In the BCS theory of superconductivity, the energy gap depends exponentially on the inverse of the attraction between electrons. The exponential comes from an integral over electron energies, and on a logarithmic energy axis that integral becomes an area you can measure. The example is a zero-temperature model with inputs close to those of titanium nitride and a constant attraction that acts only up to the Debye temperature $\Theta$.

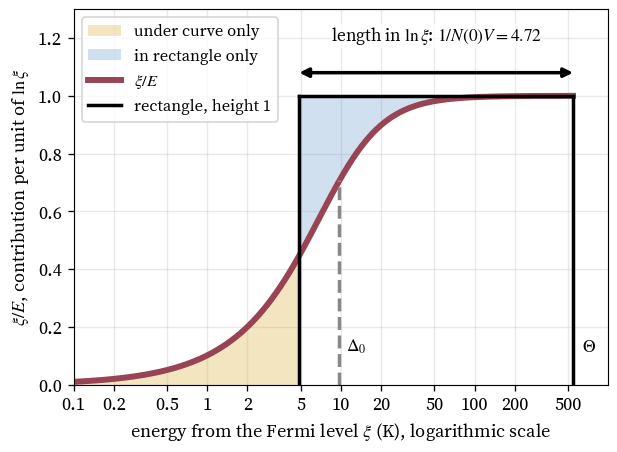

**1. Find out what an area means**

Energies are given in kelvin. An electron state at energy $\xi$ from the Fermi level has excitation energy $E=\sqrt{\xi^2+\Delta_0^2}$ in the superconductor, where $\Delta_0$ is the gap. The gap must take the value that satisfies

$$\frac{1}{N(0)V}=\int_0^\Theta \frac{d\xi}{E}=\int_{-\infty}^{\ln\Theta}\frac{\xi}{E}\,d\ln\xi .$$

Here $N(0)$ is the density of states at the Fermi level for one spin, and $V$ is the strength of the attraction. The second form is the one drawn: height $\xi/E$, width measured in $\ln\xi$. The area under the red curve is therefore the integral itself, and the equation demands that it equal 4.72.

Widths on such an axis are ratios. A step from 1 to 2 K is as wide as one from 100 to 200 K, namely $\ln 2\approx0.69$. A full decade has width $\ln 10\approx2.30$.

Try this on the stretch from 50 to 500 K. The curve there is almost at height 1, so the area is close to 2.3, about half of the required total. States far above the gap energy thus do much of the work of sustaining the gap. Each contributes little, but there are many of them.

**2. Check the trade of areas**

The black rectangle has height 1 and length 4.72, so it holds the same area as the whole red curve up to $\Theta$. What the curve has outside the rectangle (yellow) must then equal what it lacks inside (blue).

You can test this with the grid lines. For the yellow part, take the average height of each strip times its width:

- From 2 to 5 K: about $0.33\times0.92\approx0.30$.
- From 1 to 2 K: about $0.15\times0.69\approx0.10$.
- Below 1 K: about 0.10. The curve is nearly proportional to $\xi$ here, and for such a tail the area to the left of a point equals the height at that point.

The sum is about 0.5. Now do the same for the blue part, using the distance from the curve up to the top of the rectangle, in strips from 5 to 10, 10 to 20 and 20 to 50 K. The two results should agree within your reading error.

**3. Read the exponential from the rectangle**

The right edge of the rectangle is fixed at $\Theta$. Going left by a length $1/N(0)V$ in $\ln\xi$ means dividing the energy by $e^{1/N(0)V}$, so the left edge stands at $\Theta e^{-1/N(0)V}$. This is the exponential of BCS theory, drawn as a distance.

The gap itself is at the dashed line, to the right of that edge. Write

$$\Delta_0\approx C\,\Theta\,e^{-1/N(0)V}$$

and read $C$ from the figure: it is the energy at the dashed line divided by the energy at the left edge. You should find a value very near a whole number.

The shape of the curve explains why $C$ exceeds 1. Imagine the left edge moved to the dashed line. The area under the curve to the left of it would then be clearly larger than the area missing to the right. The edge has to move to lower energy until the two balance.

**4. Move the pieces**

The height $\xi/E$ depends only on the ratio $\xi/\Delta_0$. On a logarithmic axis, a different gap therefore shifts the rising part of the curve sideways without changing its shape. As long as the curve has flattened out well before $\Theta$, the left edge and the dashed line move together and $C$ stays the same.

This lets you predict a new gap without solving the integral again. Raise $N(0)V$ from 0.212 to 0.278 and keep $\Theta$ fixed. The rectangle shortens from 4.72 to 3.60, so its left edge moves right by 1.12. The gap grows by a factor $e^{1.12}\approx3.1$, to about 30 K. A coupling only 31% stronger has tripled the gap.

For a much stronger coupling, the rectangle would become so short that $\Theta$ cut the curve while it was still rising. The rigid shift would then no longer give the right gap, and $C$ would change.

**5. Take the gap away**

With $\Delta_0=0$, $E$ equals $\xi$, and the red curve becomes a flat line at height 1. It continues to the left without end, because a logarithmic axis never reaches zero energy. Its area is infinite.

A gap bends the curve down and makes the area finite, and a smaller gap does so further to the left. However long a rectangle the coupling demands, some gap supplies the matching area. In this model, that is why even the weakest attraction produces a superconductor at zero temperature.

Timing: the calculation behind this took 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
